# Entry barrier of a misfit dislocation from the displacement of a film's end

Consider a long row of film atoms on a rigid periodic substrate, at zero temperature. Atoms are joined by harmonic springs, with $K$ the spring constant times the substrate period squared. The misfit $\delta$ is the fractional excess of the film's natural spacing over the substrate's, and $u$ is an atom's displacement from registry, in periods.

**1. Misfit acts only on the ends.** Each bond stores $\tfrac K2(u_{n+1}-u_n-\delta)^2$. Expand the square and sum: the terms linear in $\delta$ telescope to $-K\delta(u_R-u_L)$, where $u_R$ and $u_L$ are the end displacements. The $\delta^2$ term is the same for every state.

**2. A free end has two stationary positions.** In the continuum limit, a profile leaving a registered interior obeys $u'=\sin(\pi u)/l$, where $l$ sets the dislocation width in periods. A free end carries no tension, so $u'=\delta$ there. Hence

$$\sin\pi u_e=l\delta .$$

One solution is the relaxed coherent end; the other is the saddle, with a dislocation partly inside. They lie symmetrically about half a period and merge at $l\delta=1$.

**3. The distance between them is a slope.** Both states are stationary, so a small change in $\delta$ alters their energies only through the explicit term in step 1. With the left end unchanged, the barrier $\Delta E$ obeys

$$\frac{d\Delta E}{d\delta}=-K\,(u_{\rm saddle}-u_{\rm rest}).$$

The vertical gap in (a), times $K$, is the downward slope of the solid curve in (b).

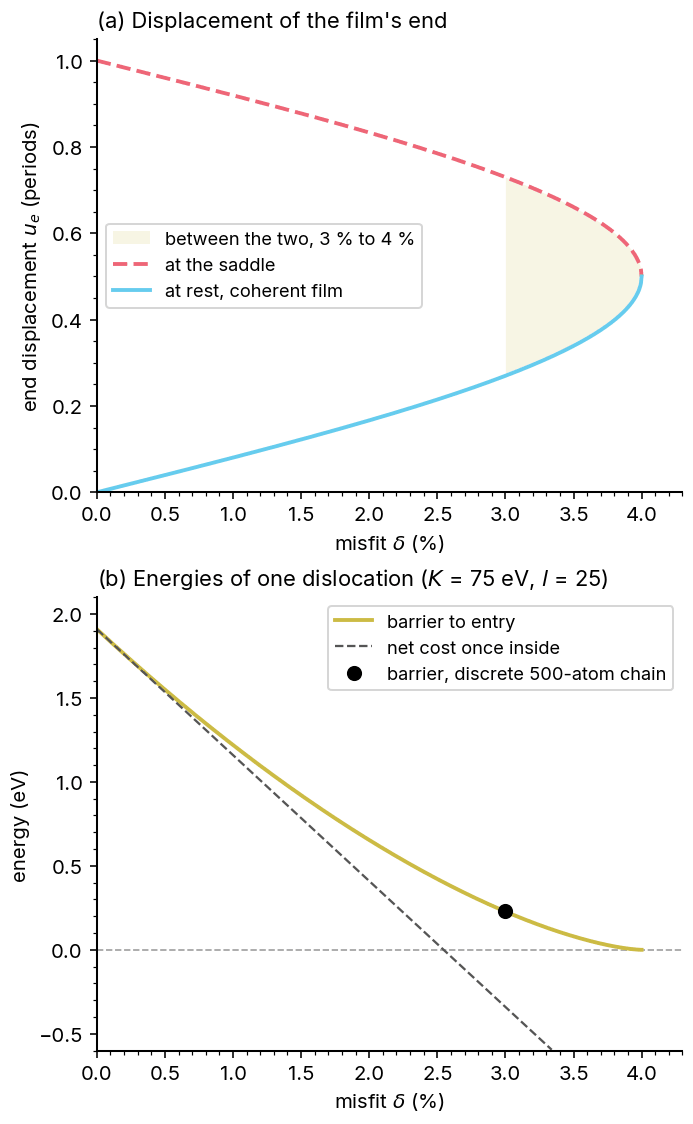

**4. The shaded area is an energy.** The barrier vanishes where the two branches merge, so integrating back from there gives

$$\Delta E(\delta)=K\int_\delta^{1/l}(u_{\rm saddle}-u_{\rm rest})\,d\delta' .$$

At 3 % the gap is about $0.73-0.27=0.46$ periods. It closes roughly as a square root, so the area is about two thirds of the enclosing rectangle:

$$\Delta E\approx 75\ \text{eV}\times\tfrac23\times0.46\times0.01\approx0.23\ \text{eV}.$$

Compare this with the height of the black dot in (b), which comes from the energies of a discrete chain. Displacements integrated over misfit and an energy difference at one misfit give the same barrier.

**5. The rest of (b) follows.** A dislocation deep inside shifts the end by one whole period, whatever the misfit, so the dashed line has constant slope $-K$. At zero misfit the gap in (a) is also one period, and the two lines in (b) start out tangent. As the gap narrows, the barrier falls more slowly than the net cost. Follow the dashed line to zero and look straight up: the height of the solid curve there is what a dislocation must still climb when its net cost is nil. At the far end, a gap closing as a square root makes the barrier vanish as the $\tfrac32$ power, hence the flat landing.

The values of $K$ and $l$ are illustrative, and do not predict the state of a particular film.